\section*{Aligning a cut mask to two line populations}

A set of parallel lines is printed in two populations, A and B, by two separate exposures. A third layer, the cut mask C, removes segments from lines of both populations. The two populations are displaced relative to each other, so C cannot in general sit perfectly on both. The task is to find the weights with which C should be aligned to A and B so that the larger of its two overlay variances is as small as possible.

At each stop marked \textbf{Predict}, cover the text below and write down your answer before reading on.

\section*{1. Premises and conventions}

Take the $x$ axis perpendicular to the lines. At one site on a wafer, let $a$, $b$ and $c$ be the displacements of A, B and C from their design positions, counted positive towards $+x$. The overlay error of C to A is $c-a$, and that of C to B is $c-b$. Variances are taken over the ensemble of sites and wafers.

\begin{enumerate}
\item The relative displacement of the two line populations,
\begin{equation}
d=b-a ,
\label{eq:d}
\end{equation}
has mean zero and variance $D^2$, with $D>0$.
\item The cut mask is aimed at a weighted mean of the two populations and misses it by an error $e$:
\begin{equation}
c=w\,a+(1-w)\,b+e .
\label{eq:c}
\end{equation}
The weight $w$ is a real number, the same at all sites. The choice $w=1$ aligns C to A alone, and $w=0$ aligns C to B alone.
\item The error $e$ has mean zero and variance $s^2$, is independent of the pair $(a,b)$, and has a variance that does not depend on $w$. Section 7 relaxes the last of these conditions.
\end{enumerate}

Nothing is assumed about the separate variances of $a$ and $b$, or about their correlation, beyond the value of $D^2$.

\section*{2. The two overlay errors}

\textbf{Predict.} Suppose A and B are both shifted by the same amount at some site, with $e$ unchanged. What happens to the two overlay errors of C?

Subtract $a$ from equation~\eqref{eq:c} and collect terms:
\begin{equation}
u=c-a=(w-1)\,a+(1-w)\,b+e=(1-w)\,d+e .
\label{eq:u}
\end{equation}
Subtract $b$ in the same way:
\begin{equation}
v=c-b=w\,a-w\,b+e=-w\,d+e .
\label{eq:v}
\end{equation}

A common shift of A and B leaves $d$ unchanged, so it leaves $u$ and $v$ unchanged too. The reason is that the weights in equation~\eqref{eq:c} add up to one: C follows the common shift in full. This is why the separate variances of $a$ and $b$ were not needed among the premises.

The two errors also obey
\begin{equation}
u-v=d
\label{eq:diff}
\end{equation}
for every $w$. The weight therefore cannot remove the relative displacement. It divides that displacement between the two overlay errors, giving the part $(1-w)d$ to $u$ and the part $-wd$ to $v$.

\section*{3. The two variances}

\textbf{Predict.} If $w$ is raised from $1/2$ towards $1$, which variance falls and which rises? Does the part due to $e$ change?

For uncorrelated quantities, the variance of a sum is the sum of the variances, and a constant factor enters as its square. Since $e$ is independent of $a$ and $b$, it is uncorrelated with $d$. Equations~\eqref{eq:u} and \eqref{eq:v} then give
\begin{equation}
\mathrm{Var}(u)=s^2+(1-w)^2D^2 ,
\label{eq:varu}
\end{equation}
\begin{equation}
\mathrm{Var}(v)=s^2+w^2D^2 .
\label{eq:varv}
\end{equation}

The minus sign in equation~\eqref{eq:v} has disappeared through the square. As $w$ goes from $1/2$ to $1$, the variance to A falls and the variance to B rises. The part $s^2$ is common to both and stays fixed.

Check the end points. At $w=1$ the variance to A is $s^2$, because C is aimed at A itself. The variance to B is $s^2+D^2$, because the whole relative displacement now appears between C and B. At $w=0$ the two roles are exchanged.

\section*{4. The larger variance as one function of the weight}

The quantity to be minimised is
\begin{equation}
V(w)=\max\{\mathrm{Var}(u),\mathrm{Var}(v)\}
=s^2+D^2\,\bigl[\max\{|w|,|1-w|\}\bigr]^2 .
\label{eq:Vmax}
\end{equation}
The second form holds because $s^2$ is common to both variances, $D^2$ is positive, and squaring preserves the order of non-negative numbers.

\textbf{Predict.} Can $|w|$ and $|1-w|$ both be smaller than $1/2$?

They cannot. If they were, their sum would be less than one, whereas the triangle inequality gives $|w|+|1-w|\ge|w+(1-w)|=1$. This already shows that $V(w)$ cannot lie below $s^2+D^2/4$. To see how $V$ depends on $w$, use the identity for two real numbers $p$ and $q$,
\begin{equation}
\max\{|p|,|q|\}=\tfrac12\bigl(|p+q|+|p-q|\bigr) .
\label{eq:maxid}
\end{equation}
It holds because $|p+q|$ and $|p-q|$ are, in some order, $|p|+|q|$ and $\bigl||p|-|q|\bigr|$. Half their sum is the larger of $|p|$ and $|q|$.

Put $p=w$ and $q=1-w$. Then $p+q=1$ and $p-q=2w-1$, so
\begin{equation}
V(w)=s^2+D^2\left(\tfrac12+\left|w-\tfrac12\right|\right)^2 .
\label{eq:V}
\end{equation}

\section*{5. The minimum}

\textbf{Predict.} Where is the minimum of equation~\eqref{eq:V}, and is the derivative of $V$ zero there?

The bracket in equation~\eqref{eq:V} is positive and grows strictly with the distance $|w-1/2|$. Its square does the same. The minimum is therefore at zero distance, and there is no other minimiser:
\begin{equation}
w=\tfrac12,\qquad V\!\left(\tfrac12\right)=s^2+\frac{D^2}{4} .
\label{eq:result}
\end{equation}

The derivative is not zero at this point; it does not exist there. For $w>1/2$ the larger variance is the one to B, and the slope of equation~\eqref{eq:varv} is $2wD^2$, which tends to $+D^2$ as $w$ approaches $1/2$. For $w<1/2$ the larger variance is the one to A, and the slope of equation~\eqref{eq:varu} is $-2(1-w)D^2$, which tends to $-D^2$. The minimum is the kink where the two curves cross. Setting the derivative of either variance to zero would instead give $w=0$ or $w=1$, the best choice for one population and not for the worse-placed one.

At which weight is the larger of the two variances smallest? The plot shows both variances against $w$, with the common part $s^2$ subtracted and the rest divided by $D^2$, so the curves are the same for every $s$ and $D$. The larger variance follows whichever curve is on top: it descends to the crossing at $w=1/2$ and rises again beyond it, while the curve to A has its own minimum at $w=1$ and the curve to B at $w=0$.

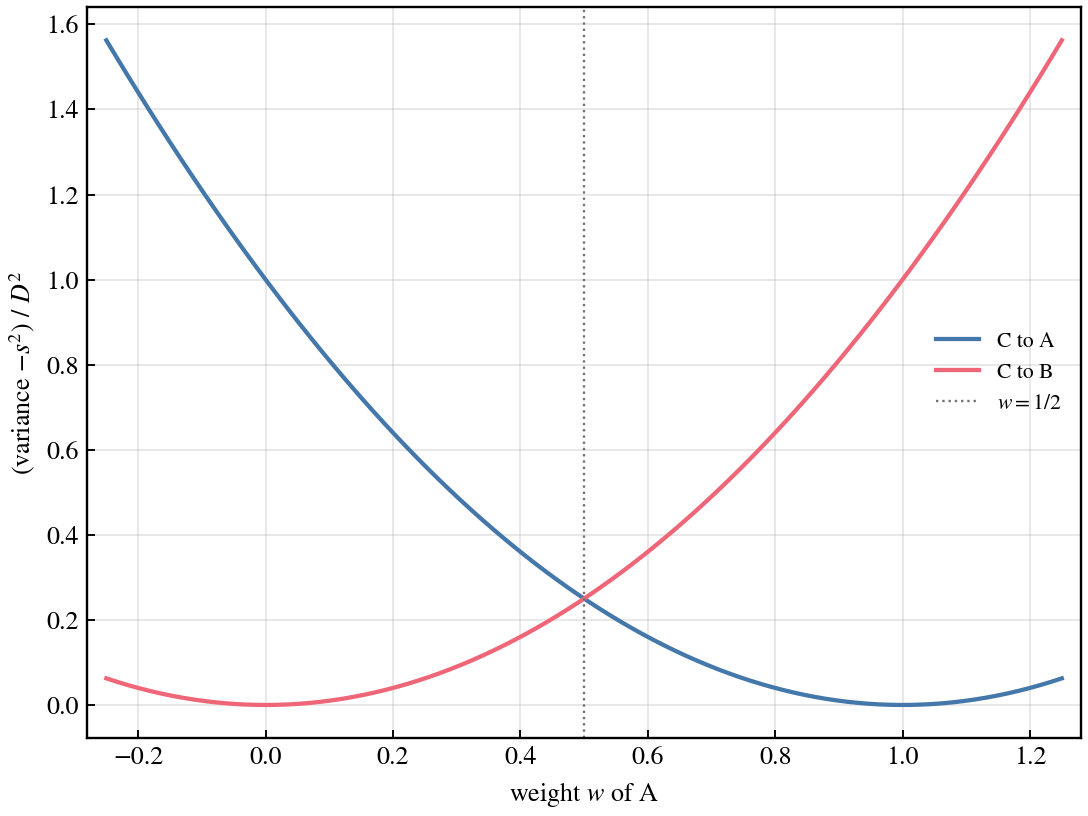

With equal weights the two errors are
\begin{equation}
u=e+\frac d2,\qquad v=e-\frac d2 .
\label{eq:half}
\end{equation}
Each population carries half of the relative displacement. Half of a displacement contributes a quarter of its variance, which is the origin of the term $D^2/4$.

\section*{6. Could a cleverer target do better?}

So far the target has been a weighted mean. Replace it by any function $g(a,b)$ of the two displacements, so that $c=g(a,b)+e$, and require that $g-a$ and $g-b$ have finite variances.

\textbf{Predict.} Can some nonlinear $g$ bring the larger variance below $s^2+D^2/4$?

Write $X=g-a$ and $Y=g-b$, with standard deviations $\sigma_X$ and $\sigma_Y$. Their difference is $X-Y=b-a=d$, whatever $g$ is. Hence
\begin{equation}
D^2=\sigma_X^2+\sigma_Y^2-2\,\mathrm{Cov}(X,Y)\le(\sigma_X+\sigma_Y)^2 .
\label{eq:cs}
\end{equation}
The inequality is that of Cauchy and Schwarz, $|\mathrm{Cov}(X,Y)|\le\sigma_X\sigma_Y$. Taking the root gives $\sigma_X+\sigma_Y\ge D$, so the larger of the two standard deviations is at least $D/2$.

The error $e$ is independent of $(a,b)$, and therefore of $X$ and $Y$. It adds $s^2$ to both variances:
\begin{equation}
\max\{\mathrm{Var}(c-a),\mathrm{Var}(c-b)\}
=s^2+\max\{\sigma_X^2,\sigma_Y^2\}\ge s^2+\frac{D^2}{4} .
\label{eq:bound}
\end{equation}
Equal weights reach this bound. No other target computed from $a$ and $b$ gives a smaller value under the stated premises.

\section*{7. When the alignment error depends on the weight}

Now split the alignment error into the errors of reading the marks of A and B, and a remainder:
\begin{equation}
e=w\,r_A+(1-w)\,r_B+f .
\label{eq:noise}
\end{equation}
In this section $r_A$, $r_B$, $f$ and $d$ have mean zero and are mutually uncorrelated. Both reading errors have variance $q^2$, and $f$ has variance $p^2$. This replaces the third premise of Section 1.

\textbf{Predict.} Does the best weight move away from $1/2$?

The variance of the alignment error is now
\begin{equation}
\mathrm{Var}(e)=p^2+q^2\left[w^2+(1-w)^2\right]
=p^2+\frac{q^2}{2}+2q^2\left(w-\tfrac12\right)^2 .
\label{eq:vare}
\end{equation}
The last form follows on setting $w=1/2+k$, for which $w^2+(1-w)^2=1/2+2k^2$. Equation~\eqref{eq:vare} takes the place of $s^2$ in equation~\eqref{eq:V}. It does not decrease as $|w-1/2|$ grows, and the other term of $V$ strictly increases. Their sum therefore still has its minimum at $w=1/2$:
\begin{equation}
V\!\left(\tfrac12\right)=p^2+\frac{q^2}{2}+\frac{D^2}{4},
\qquad
V(1)=p^2+q^2+D^2 .
\label{eq:noiseV}
\end{equation}
Equal weights now bring a second benefit: averaging two readings halves the variance due to reading the marks. The rest of the text returns to a constant $s^2$.

\section*{8. What the compromise gains and what it costs}

\textbf{Predict.} Compared with alignment to A alone, by how much does the variance to B fall, and by how much does the variance to A rise?

Alignment to A alone gives $s^2$ to A and $s^2+D^2$ to B. Equal weights give $s^2+D^2/4$ to both. The changes are
\begin{equation}
\Delta\mathrm{Var}(u)=+\frac{D^2}{4},\qquad
\Delta\mathrm{Var}(v)=-\frac{3D^2}{4} .
\label{eq:changes}
\end{equation}
Population A pays a quarter of $D^2$, and population B gains three quarters. The sum of the two variances falls by $D^2/2$.

For $s>0$, the ratio of the larger variances is
\begin{equation}
\frac{V(1/2)}{V(1)}=\frac{s^2+D^2/4}{s^2+D^2}
=\frac14+\frac{3}{4\,(1+D^2/s^2)} .
\label{eq:ratio}
\end{equation}
It decreases from 1 towards $1/4$ as $D/s$ grows from zero without bound. The larger standard deviation can thus be brought close to half its former value when the relative displacement dominates, but not below half. When $D/s$ tends to zero, the choice of weight ceases to matter for this ratio.

\section*{9. Numerical illustration: one cut mask, two line populations}

Consider a model cut mask with an assumed standard deviation $D=$ 3 nm of the relative displacement between the line populations and an assumed alignment error of standard deviation $s=$ 1.2 nm. A cut is taken to be correctly placed on a line when the magnitude of its overlay error to that line's population does not exceed a given margin $t=$ 6 nm.

\textbf{Predict.} Which entry in each row of a table of standard deviations decides the quality of the alignment?

Equations~\eqref{eq:varu} and \eqref{eq:varv} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Weight $w$ of A & C to A (nm) & C to B (nm)\\
\hline
$1/2$ & 1.92 & 1.92\\
$3/4$ & 1.42 & 2.55\\
$1$ & 1.2 & 3.23\\
\hline
\end{tabular}
\end{center}

The larger entry decides, and for unequal weights in this table it is the one to B. Equal weights reduce the larger variance from 10.4 nm$^2$ to 3.69 nm$^2$, a ratio of 0.353. The larger standard deviation falls from 3.23 nm to 1.92 nm.

To turn these widths into fractions of misplaced cuts, add the premise that $d$ and $e$ are Gaussian. Then $u$ and $v$, being sums of independent Gaussian quantities, are Gaussian with mean zero. An error of standard deviation $\sigma$ exceeds the margin in magnitude with probability
\begin{equation}
P(\sigma)=\mathrm{erfc}\!\left(\frac{t}{\sqrt2\,\sigma}\right) .
\label{eq:P}
\end{equation}
With alignment to A alone, the error to B exceeds the margin at a fraction 0.063 of sites. With equal weights, the fraction is 0.0018 for each population.

\textbf{Predict.} Does the comparison survive if a site counts as good when the errors to A and to B are both within the margin?

With equal weights, the probability that at least one error exceeds the margin is at most the sum of the two separate probabilities, 0.0036. With alignment to A alone, it is at least the probability for B, 0.063. The first number is smaller than the second, so in this model the equal-weight cut mask also gives the larger fraction of sites at which both line populations are cut within the margin.